# Rational indices, net density and layer count

Three integers and a lattice basis fix a family of parallel planes. We derive which of these planes hold lattice points, how far apart they lie, how densely each is populated and how many spacings a lattice vector crosses. At each **Predict** prompt, write down an answer before reading on.

## Premises and conventions

**P1. Lattice.** The lattice is the infinite set of points

$$\mathbf T=u\,\mathbf a+v\,\mathbf b+w\,\mathbf c ,\qquad u,v,w\ \text{integers},$$

and $[uvw]$ denotes the row vector $\mathbf T$. The basis is *primitive*: every integer triple gives a lattice point, and every lattice point has an integer triple. The basis is right-handed, with cell volume $V=\mathbf a\cdot(\mathbf b\times\mathbf c)>0$. A general point is $\mathbf r=x\,\mathbf a+y\,\mathbf b+z\,\mathbf c$ with real $x,y,z$. No condition is placed on the lengths of the basis vectors or on their angles beyond $V>0$.

**P2. Indices.** The integers $h,k,l$ are not all zero and are *coprime*: their greatest common divisor is 1. Two of them may share a factor, as in $(2,4,3)$.

**P3. Reciprocal basis.** We use the convention without a factor $2\pi$:

$$\mathbf a^*=\frac{\mathbf b\times\mathbf c}{V},\qquad \mathbf b^*=\frac{\mathbf c\times\mathbf a}{V},\qquad \mathbf c^*=\frac{\mathbf a\times\mathbf b}{V}. \tag{1}$$

A *net* is a set of points $\mathbf r_0+m_1\mathbf t_1+m_2\mathbf t_2$, where $\mathbf t_1$ and $\mathbf t_2$ are linearly independent and $m_1,m_2$ run over all integers. The parallelogram on $\mathbf t_1$ and $\mathbf t_2$ is a *primitive mesh*, of area $A$. Its translates tile the plane with one tile for each point of the net, so the *net density*, the number of points per unit area, is $\sigma=1/A$.

## Step 1. From indices to planes

Form the vector

$$\mathbf g=h\,\mathbf a^*+k\,\mathbf b^*+l\,\mathbf c^* .$$

> **Predict.** The product $\mathbf g\cdot\mathbf r$ expands into nine terms. How many survive when the axes are oblique?

Three survive. By (1), $\mathbf a^*\cdot\mathbf a=V/V=1$, while $\mathbf a^*\cdot\mathbf b=\mathbf a^*\cdot\mathbf c=0$ because a cross product is perpendicular to both its factors. The same holds for $\mathbf b^*$ and $\mathbf c^*$ by cyclic exchange. Hence

$$\mathbf g\cdot\mathbf r=hx+ky+lz . \tag{2}$$

In particular $h=\mathbf g\cdot\mathbf a$, $k=\mathbf g\cdot\mathbf b$ and $l=\mathbf g\cdot\mathbf c$, so $\mathbf g\neq\mathbf 0$ by P2. For each real $N$ the equation

$$hx+ky+lz=N$$

therefore describes a plane, which we call $\Pi_N$. Two points of $\Pi_N$ satisfy $\mathbf g\cdot(\mathbf r_1-\mathbf r_2)=0$, so all these planes are perpendicular to $\mathbf g$ and parallel to one another.

The same products give the expansion of any vector $\mathbf s$ on the reciprocal basis:

$$\mathbf s=(\mathbf s\cdot\mathbf a)\,\mathbf a^*+(\mathbf s\cdot\mathbf b)\,\mathbf b^*+(\mathbf s\cdot\mathbf c)\,\mathbf c^* . \tag{3}$$

To verify it, note that the difference of the two sides is perpendicular to the three independent vectors $\mathbf a,\mathbf b,\mathbf c$ and so vanishes.

## Step 2. Which planes hold lattice points

At a lattice point $hu+kv+lw$ is an integer. Every lattice point thus lies on a plane with integer $N$, and planes with non-integer $N$ are empty. The converse needs a proof.

> **Predict.** The plane $2x+4y+3z=1$ cuts the axes at $x=1/2$, $y=1/4$ and $z=1/3$. None of these intercepts is a lattice point. Does the plane hold any lattice point?

It does: $[\,{-1},0,1]$ gives $-2+3=1$. To see that coprime indices guarantee such a point, let $S$ be the set of all values $hu+kv+lw$ with integer $u,v,w$.

1. Sums, differences and integer multiples of members of $S$ belong to $S$, because the same operations can be applied to the triples.
2. The set contains $\pm h,\pm k,\pm l$, so it has positive members. Let $s$ be the least of them.
3. Divide any member $N$ by $s$, so that $N=js+\rho$ with integer $j$ and $0\le\rho<s$. By item 1 the remainder $\rho=N-js$ belongs to $S$. Since $s$ is the least positive member, $\rho=0$.
4. Hence $s$ divides every member, including $h$, $k$ and $l$. By P2, $s=1$.

This is **Bézout's identity**: there are integers $u_0,v_0,w_0$ with

$$hu_0+kv_0+lw_0=1 . \tag{4}$$

The argument works unchanged for a coprime pair of integers.

Write $\mathbf T_0=[u_0v_0w_0]$. For any integer $N$, the lattice point $N\mathbf T_0$ has $\mathbf g\cdot N\mathbf T_0=N$. So **every plane $\Pi_N$ with integer $N$ holds lattice points**.

Moreover, translation by $N\mathbf T_0$ carries each lattice point of $\Pi_0$ to a lattice point of $\Pi_N$, and translation by $-N\mathbf T_0$ carries them back. All occupied planes thus bear the same pattern of points, displaced from one plane to the next by $\mathbf T_0$.

## Step 3. The spacing

> **Predict.** The vector $\mathbf T_0$ leads from one occupied plane to the next. Is its length the spacing?

The spacing is the projection of $\mathbf T_0$ on the normal, which equals its length if and only if $\mathbf T_0$ lies along the normal. With the unit normal $\hat{\mathbf n}=\mathbf g/|\mathbf g|$, a point of $\Pi_N$ has the height

$$\zeta=\hat{\mathbf n}\cdot\mathbf r=\frac{N}{|\mathbf g|}$$

above the plane through the origin. By Step 2 the occupied planes are those with integer $N$. They are therefore equally spaced, at the distance

$$d=\frac{1}{|\mathbf g|}=\frac{1}{|h\,\mathbf a^*+k\,\mathbf b^*+l\,\mathbf c^*|} . \tag{5}$$

> **Predict.** Suppose P2 is dropped and the indices $(jh,jk,jl)$, with an integer $j>1$, are put into (5). What does the result measure?

It gives $d/j$, the distance between successive planes $j(hx+ky+lz)=N$. At a lattice point the left side is a multiple of $j$, so one plane in every $j$ is occupied and the others are empty. The occupied planes are still $d$ apart. Coprimality is the condition that makes (5) the spacing of occupied planes.

## Step 4. Each occupied plane holds a net

We now seek two vectors whose integer combinations give all the lattice points of $\Pi_0$.

> **Predict.** The vectors $[k,-h,0]$ and $[l,0,-h]$ both lie in $\Pi_0$, by (2). Do they generate all its lattice points? Try $(2,4,3)$.

For these indices the vectors are $[4,-2,0]$ and $[3,0,-2]$. Every integer combination of them has an even second component, so they miss the point $[2,-1,0]$, which lies in the plane. A construction that misses no point has to take the common factors into account.

First we need the cross product of two lattice vectors. Expand $\mathbf T_1\times\mathbf T_2$ and use $\mathbf b\times\mathbf c=V\mathbf a^*$ and its two companions from (1):

$$\mathbf T_1\times\mathbf T_2=V\big[(v_1w_2-w_1v_2)\,\mathbf a^*+(w_1u_2-u_1w_2)\,\mathbf b^*+(u_1v_2-v_1u_2)\,\mathbf c^*\big]. \tag{6}$$

Suppose that $h$ and $k$ are not both zero. Let $D$ be their greatest common divisor, and write $h=Dh'$ and $k=Dk'$. The pair $h',k'$ is coprime. So is the pair $D,l$, since a common divisor of $D$ and $l$ divides all three indices. Bézout's identity for pairs supplies integers $p,q,\mu,\nu$ with

$$ph'+qk'=1,\qquad \mu D+\nu l=1 ,$$

and the first relation implies $ph+qk=D$. Define

$$\mathbf t_1=[k',-h',0],\qquad \mathbf t_2=[lp,\;lq,\;-D],\qquad \mathbf t_3=[\mu p,\;\mu q,\;\nu]. \tag{7}$$

> **Predict.** On which planes do these three points lie, and what is $\mathbf t_1\times\mathbf t_2$?

From (2),

$$\mathbf g\cdot\mathbf t_1=D(h'k'-k'h')=0,\qquad \mathbf g\cdot\mathbf t_2=lD-lD=0,\qquad \mathbf g\cdot\mathbf t_3=\mu D+\nu l=1 .$$

The first two lie in $\Pi_0$, and the third is a possible choice of $\mathbf T_0$. In (6) the three coefficients for $\mathbf t_1\times\mathbf t_2$ are $h'D=h$, $k'D=k$ and $l(qk'+ph')=l$. Therefore

$$\mathbf t_1\times\mathbf t_2=V\,\mathbf g . \tag{8}$$

In the remaining case $h=k=0$, P2 requires $l=\pm1$. The choice $\mathbf t_1=\mathbf a$, $\mathbf t_2=l\,\mathbf b$, $\mathbf t_3=l\,\mathbf c$ then satisfies the same three scalar products and (8).

It remains to show that no point is missed. Let $M$ be the integer matrix whose rows are the components of $\mathbf t_1,\mathbf t_2,\mathbf t_3$. Their triple product is $V\det M$. By (8) it also equals $V\,\mathbf g\cdot\mathbf t_3=V$, so

$$\det M=1 .$$

The inverse of a matrix is its transposed matrix of cofactors divided by its determinant, so $M^{-1}$ has integer entries. Thus $\mathbf a,\mathbf b,\mathbf c$ are integer combinations of $\mathbf t_1,\mathbf t_2,\mathbf t_3$, and the new vectors form another primitive basis. Every lattice point can be written in one way as

$$\mathbf T=m_1\mathbf t_1+m_2\mathbf t_2+m_3\mathbf t_3,\qquad\text{with}\quad \mathbf g\cdot\mathbf T=m_3 . \tag{9}$$

The lattice points of $\Pi_N$ are those with $m_3=N$. They form the net $N\mathbf t_3+m_1\mathbf t_1+m_2\mathbf t_2$, and $\mathbf t_1,\mathbf t_2$ span a primitive mesh of it.

For $(2,4,3)$ we have $D=2$, $h'=1$ and $k'=2$, and we may take $p=1$, $q=0$, $\mu=-1$, $\nu=1$. Then $\mathbf t_1=[2,-1,0]$, $\mathbf t_2=[3,0,-2]$ and $\mathbf t_3=[\,{-1},0,1]$. The point missed earlier is now a basis vector.

## Step 5. Mesh area and net density

> **Predict.** Two families of the same lattice have different spacings. Which has more points per unit area in each plane?

Take the magnitude of (8) and use (5):

$$A=|\mathbf t_1\times\mathbf t_2|=V|\mathbf g|=\frac{V}{d},\qquad \sigma=\frac1A=\frac dV . \tag{10}$$

The more widely spaced family has the denser nets. The cell on $\mathbf t_1,\mathbf t_2,\mathbf t_3$ has base $A$, height $d$ and volume $V$, and the number of points per unit volume, $\sigma/d=1/V$, is the same for every family.

The area does not depend on the choices made in (7). If another pair of vectors generates the same net, each pair is an integer combination of the other. The two integer matrices of coefficients are mutually inverse, so their determinants are integers with product 1. Each determinant is then $\pm1$, and the two meshes have equal areas.

More generally, let $\mathbf T_1,\mathbf T_2$ be independent lattice vectors in $\Pi_0$, and let $j$ be the determinant of their components on $\mathbf t_1,\mathbf t_2$. Then $\mathbf T_1\times\mathbf T_2=jV\mathbf g$, and their mesh has the area $|j|A$. For the trial pair $[k,-h,0]$ and $[l,0,-h]$, equation (6) gives $j=h$. With $h=2$ that mesh is twice the primitive one, which accounts for the missed points.

## Step 6. The layer count

Start at a lattice point $\mathbf r_0$ on the plane $\Pi_{N_0}$ and move along the row vector $\mathbf T=[uvw]$.

> **Predict.** How many spacings does the move cross? Does the answer depend on the lengths and angles of the cell?

Along the segment $\mathbf r=\mathbf r_0+\tau\mathbf T$, with $0\le\tau\le1$, equation (2) gives

$$\mathbf g\cdot\mathbf r=N_0+\tau\,\Delta N,\qquad \Delta N=hu+kv+lw .$$

The change of height is $\hat{\mathbf n}\cdot\mathbf T=\Delta N/|\mathbf g|=\Delta N\,d$. The number of spacings crossed is therefore

$$\frac{|\hat{\mathbf n}\cdot\mathbf T|}{d}=|hu+kv+lw| . \tag{11}$$

The cell's lengths and angles have dropped out. The sign of $\Delta N$ tells whether the move goes along $\mathbf g$ or against it. If $\Delta N=0$, the row lies in the plane; this condition is the *zone law*. If $\Delta N\ne0$, the segment meets occupied planes at $\tau=j/|\Delta N|$ for $j=0,1,\dots,|\Delta N|$. Of these planes, $|\Delta N|-1$ lie strictly between its ends.

> **Predict.** Let $u,v,w$ be coprime. Does the segment pass through a lattice point where it meets one of the intermediate planes?

It does not. If $\tau\mathbf T$ is a lattice vector, then $\tau u,\tau v,\tau w$ are integers. By Bézout's identity some integer combination of $u,v,w$ equals 1, and the same combination of $\tau u,\tau v,\tau w$ equals $\tau$. So $\tau$ is an integer, and no value with $0<\tau<1$ qualifies. The row pierces the intermediate planes between their lattice points.

The count also gives the stacking period. The net in $\Pi_{N+j}$ lies directly above the net in $\Pi_N$ if and only if the perpendicular shift $jd\,\hat{\mathbf n}$ is a lattice vector. Suppose the lattice has nonzero vectors along $\hat{\mathbf n}$, and let $\mathbf T_\perp$ be the shortest. The stacking then repeats after

$$P=|\mathbf g\cdot\mathbf T_\perp| \tag{12}$$

layers, and after no smaller number.

## Step 7. Irrational normals

Now begin with an arbitrary unit normal $\hat{\mathbf n}$. By (3),

$$\hat{\mathbf n}=\alpha\,\mathbf a^*+\beta\,\mathbf b^*+\gamma\,\mathbf c^*,\qquad \alpha=\hat{\mathbf n}\cdot\mathbf a,\quad \beta=\hat{\mathbf n}\cdot\mathbf b,\quad \gamma=\hat{\mathbf n}\cdot\mathbf c .$$

Call the normal *rational* if $(\alpha,\beta,\gamma)$ is proportional to a triple of integers, and *irrational* otherwise. In the rational case, dividing the triple by its greatest common divisor gives indices that satisfy P2, and Steps 1 to 6 apply.

> **Predict.** Can a plane with an irrational normal hold a net? Look at the coefficients in (6).

It cannot. Suppose a plane holds three lattice points that are not on one line. Their differences give two independent lattice vectors in the plane, whose cross product is a nonzero vector along the normal. By (6) this product is $V$ times an integer combination of $\mathbf a^*,\mathbf b^*,\mathbf c^*$, so the normal is rational. Thus **every plane that holds a net has rational indices**, and a plane with an irrational normal holds at most one row of lattice points.

> **Predict.** Draw a plane with this irrational normal through every lattice point. Is there a least distance between the planes?

There is none. The lattice points have the heights

$$\zeta=u\alpha+v\beta+w\gamma .$$

At least one coefficient is nonzero; label the axes so that it is $\alpha$. If $\beta/\alpha$ and $\gamma/\alpha$ were both rational, clearing their denominators would make the normal rational. So one ratio is irrational. We take it to be $\xi=\beta/\alpha$; the argument for $\gamma/\alpha$ is the same with $w$ in place of $v$.

Choose any positive integer $Q$, and divide the interval $[0,1)$ into $Q$ half-open parts of length $1/Q$. The $Q+1$ numbers $0,\xi,2\xi,\dots,Q\xi$ have $Q+1$ fractional parts, so two of these fall into the same part. Their difference has the form $u+v\xi$ with integers $u$ and $v\ne0$. It is smaller than $1/Q$ in magnitude, and it is nonzero because $\xi$ is irrational. The lattice point $[uv0]$ therefore has a height with

$$0<|\zeta|=|\alpha|\,|u+v\xi|<\frac{|\alpha|}{Q} . \tag{13}$$

The integer multiples of this lattice vector have heights in equal steps shorter than $|\alpha|/Q$, so every real height lies within $|\alpha|/Q$ of an occupied plane. Since $Q$ is arbitrary, the occupied heights are dense. **An irrational normal gives neither nets nor a discrete family of planes.**

As an example, take a simple cubic lattice and a normal with $\alpha:\beta:\gamma=1:\sqrt2:0$. The heights are proportional to $u+v\sqrt2$. This vanishes for $u=v=0$ and for no other integer pair, so the plane through the origin holds the single row $[001]$. The powers

$$\sqrt2-1,\qquad(\sqrt2-1)^2=3-2\sqrt2,\qquad(\sqrt2-1)^3=-7+5\sqrt2,\qquad\dots$$

all have the form $u+v\sqrt2$, because products of such numbers keep that form. They are positive and tend to zero, so they give occupied planes arbitrarily close to the plane through the origin.

## The result

For an infinite lattice with a primitive basis (P1), coprime indices (P2) and the reciprocal basis (1), the planes $hx+ky+lz=N$ with integer $N$ contain all the lattice points, and each holds a translate of one net. The spacing, primitive mesh area, net density and layer count are

$$d=\frac{1}{|h\,\mathbf a^*+k\,\mathbf b^*+l\,\mathbf c^*|},\qquad A=\frac Vd,\qquad \sigma=\frac dV,\qquad |\Delta N|=|hu+kv+lw| .$$

A normal gives such a discrete family of nets if and only if it is rational. If the crystal has one atom on each lattice point, $\sigma$ is also the number of atoms per unit area of a layer.

## Step 8. Applying the result to a face-centred cubic lattice

The face-centred cubic (fcc) lattice consists of the corners and face centres of cubes of edge $a_0$. In Cartesian components along the cube edges, its points are $\tfrac12a_0(i_1,i_2,i_3)$ with integers whose sum is even. We label a face by the cubic symbol $(HKL)_{\rm c}$, where $(H,K,L)$ is the coprime integer triple along its normal. The symbols $h,k,l$ and $[uvw]$ continue to refer to a primitive basis.

> **Predict.** With the cube edges as basis, (5) gives the spacing $a_0$ for $(100)_{\rm c}$. Is that the distance between neighbouring occupied planes?

It is not, because the cube edges violate P1. The face centres have half-integer coordinates in that basis, and some of them lie midway between the cube faces. Take instead

$$\mathbf a=\tfrac12a_0(0,1,1),\qquad \mathbf b=\tfrac12a_0(1,0,1),\qquad \mathbf c=\tfrac12a_0(1,1,0).$$

The vector $[uvw]$ is then $\tfrac12a_0(v+w,\;u+w,\;u+v)$, whose three integers have an even sum. Conversely, $u=\tfrac12(-i_1+i_2+i_3)$ and its two cyclic companions are integers whenever $i_1+i_2+i_3$ is even. The basis is therefore primitive. The triple product and (1) give

$$V=\frac{a_0^3}{4},\qquad \mathbf a^*=\frac{(-1,1,1)}{a_0},\qquad \mathbf b^*=\frac{(1,-1,1)}{a_0},\qquad \mathbf c^*=\frac{(1,1,-1)}{a_0}.$$

Write $\mathbf g=f\,(H,K,L)/a_0$, with a positive factor $f$ to be fixed by P2. The products of $\mathbf g$ with $\mathbf a,\mathbf b,\mathbf c$ are

$$h=\tfrac12f(K+L),\qquad k=\tfrac12f(H+L),\qquad l=\tfrac12f(H+K). \tag{14}$$

The inverse relations are $fH=-h+k+l$, $fK=h-k+l$ and $fL=h+k-l$.

> **Predict.** Which $f$ makes $h,k,l$ coprime integers? Consider the parities of $H,K,L$.

Coprime $H,K,L$ cannot all be even, so there are two cases.

- **All odd.** The three sums in (14) are even, so $f=1$ gives integers. By the inverse relations, a common divisor of $h,k,l$ divides $H,K,L$ and must be 1.
- **Mixed parity.** At least one sum is odd, so $f=1$ gives a half-integer. With $f=2$ the indices are integers, and at least one is odd. A common divisor is then odd and divides $fH,fK,fL$, so it divides $H,K,L$ and must be 1.

With $f=1$ in the first case and $f=2$ in the second, (5) and (10) become

$$d=\frac{a_0}{f\sqrt{H^2+K^2+L^2}},\qquad \sigma=\frac{4}{f\,a_0^2\sqrt{H^2+K^2+L^2}} . \tag{15}$$

The densest nets have the smallest $f^2(H^2+K^2+L^2)$. For all-odd triples this quantity is 3 for $(1,1,1)$ and at least 11 otherwise. For coprime triples of mixed parity it is 4 for $(1,0,0)$, 8 for $(1,1,0)$ and at least 20 otherwise. Up to permutations and signs of the indices, the three densest nets of the fcc lattice are thus $(111)_{\rm c}$, $(100)_{\rm c}$ and $(110)_{\rm c}$, in that order.

## Numerical illustration: the (111), (100) and (110) layers of platinum

Platinum is face-centred cubic, as listed in the compilation by Li (2021). We treat it as a perfect fcc lattice with one atom on each point, and each layer as a plane of that lattice with no atom displaced.

> **Predict.** Use (14) to find the primitive indices of the three faces. Then find each spacing, mesh area and stacking period.

The shortest lattice vectors along the three normals are $a_0(1,1,1)$, $a_0(1,0,0)$ and $\tfrac12a_0(1,1,0)$. Halving either of the first two would violate the even-sum rule. Equations (14), (5), (10) and (12) then give:

| Face | $f$ | $(h,k,l)$ | $d$ | $A$ | $\mathbf T_\perp$ | $P$ |
|---|---|---|---|---|---|---|
| $(111)_{\rm c}$ | 1 | $(1,1,1)$ | $a_0/\sqrt3$ | $\sqrt3\,a_0^2/4$ | $[1,1,1]$ | 3 |
| $(100)_{\rm c}$ | 2 | $(0,1,1)$ | $a_0/2$ | $a_0^2/2$ | $[-1,1,1]$ | 2 |
| $(110)_{\rm c}$ | 2 | $(1,1,2)$ | $a_0/(2\sqrt2)$ | $a_0^2/\sqrt2$ | $[0,0,1]$ | 2 |

Check the areas by building the meshes from (7).

- For $(111)_{\rm c}$, take $p=1$, $q=0$. Then $\mathbf t_1=\tfrac12a_0(-1,1,0)$ and $\mathbf t_2=\tfrac12a_0(-1,0,1)$ span a rhombus of side $a_0/\sqrt2$ and angle $\pi/3$, with area $\sqrt3\,a_0^2/4$.
- For $(100)_{\rm c}$, take $p=0$, $q=1$. Then $\mathbf t_1=\tfrac12a_0(0,1,1)$ and $\mathbf t_2=\tfrac12a_0(0,-1,1)$ span a square of side $a_0/\sqrt2$, with area $a_0^2/2$.
- For $(110)_{\rm c}$, take $p=1$, $q=0$. Then $\mathbf t_1=\tfrac12a_0(-1,1,0)$ and $\mathbf t_2=\tfrac12a_0(-1,1,2)$. Replacing $\mathbf t_2$ by $\mathbf t_2-\mathbf t_1=a_0(0,0,1)$ keeps the net and gives a rectangle with sides $a_0/\sqrt2$ and $a_0$, of area $a_0^2/\sqrt2$.

The cube edge cancels from the ratios of the atom densities:

$$\sigma_{111}:\sigma_{100}:\sigma_{110}=1:\frac{\sqrt3}{2}:\frac{\sqrt6}{4} .$$

In the perfect platinum lattice, a (100) layer therefore holds 0.866 times as many atoms per unit area as a (111) layer, and a (110) layer holds 0.612 times as many.

For absolute values, take a model fcc contact metal with an assumed cube edge $a_0$ of 0.39 nm. The values below belong to this model. Its primitive cell has a volume of 0.0148 nm³.

| Face | $d$ (nm) | $A$ (nm²) | $\sigma$ (atoms per cm²) | Layers per nm, $1/d$ |
|---|---|---|---|---|
| $(111)_{\rm c}$ | 0.225 | 0.0659 | 1.52 × 10¹⁵ | 4.44 |
| $(100)_{\rm c}$ | 0.195 | 0.0761 | 1.31 × 10¹⁵ | 5.13 |
| $(110)_{\rm c}$ | 0.138 | 0.108 | 9.30 × 10¹⁴ | 7.25 |

> **Predict.** The (110) layers are the sparsest of the three. Does a stack of them contain fewer atoms per unit volume than a stack of (111) layers?

It contains the same number, because its layers are closer together by the same factor by which they are sparser. For each of the three faces, the atoms per unit area of a layer multiplied by the layers per unit thickness give $\sigma/d=4/a_0^3$, which in the model is 6.74 × 10²² atoms per cm³.

The plot below shows the net density $\sigma$ against the spacing $d$ for the model metal, with $a_0$ fixed at 0.39 nm. The three faces lie on one straight line through the origin, whose slope $1/V=4/a_0^3$ is the number of atoms per unit volume. By (10) and (15), every other rational face gives a point on the same line, closer to the origin than $(110)_{\rm c}$.

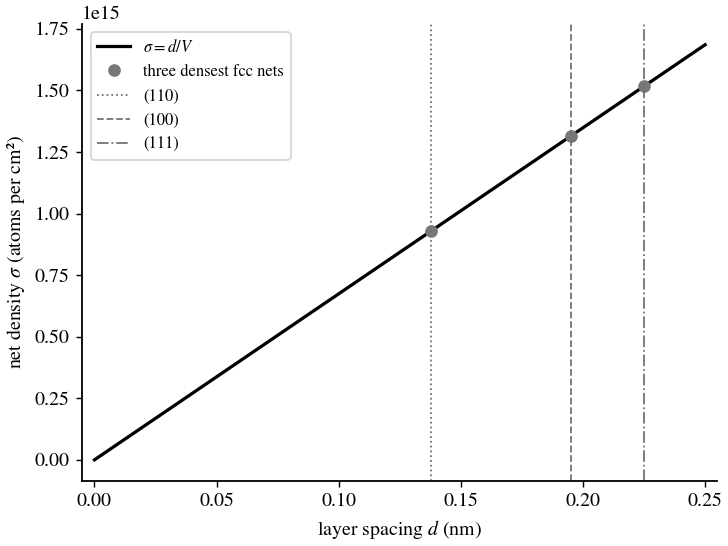

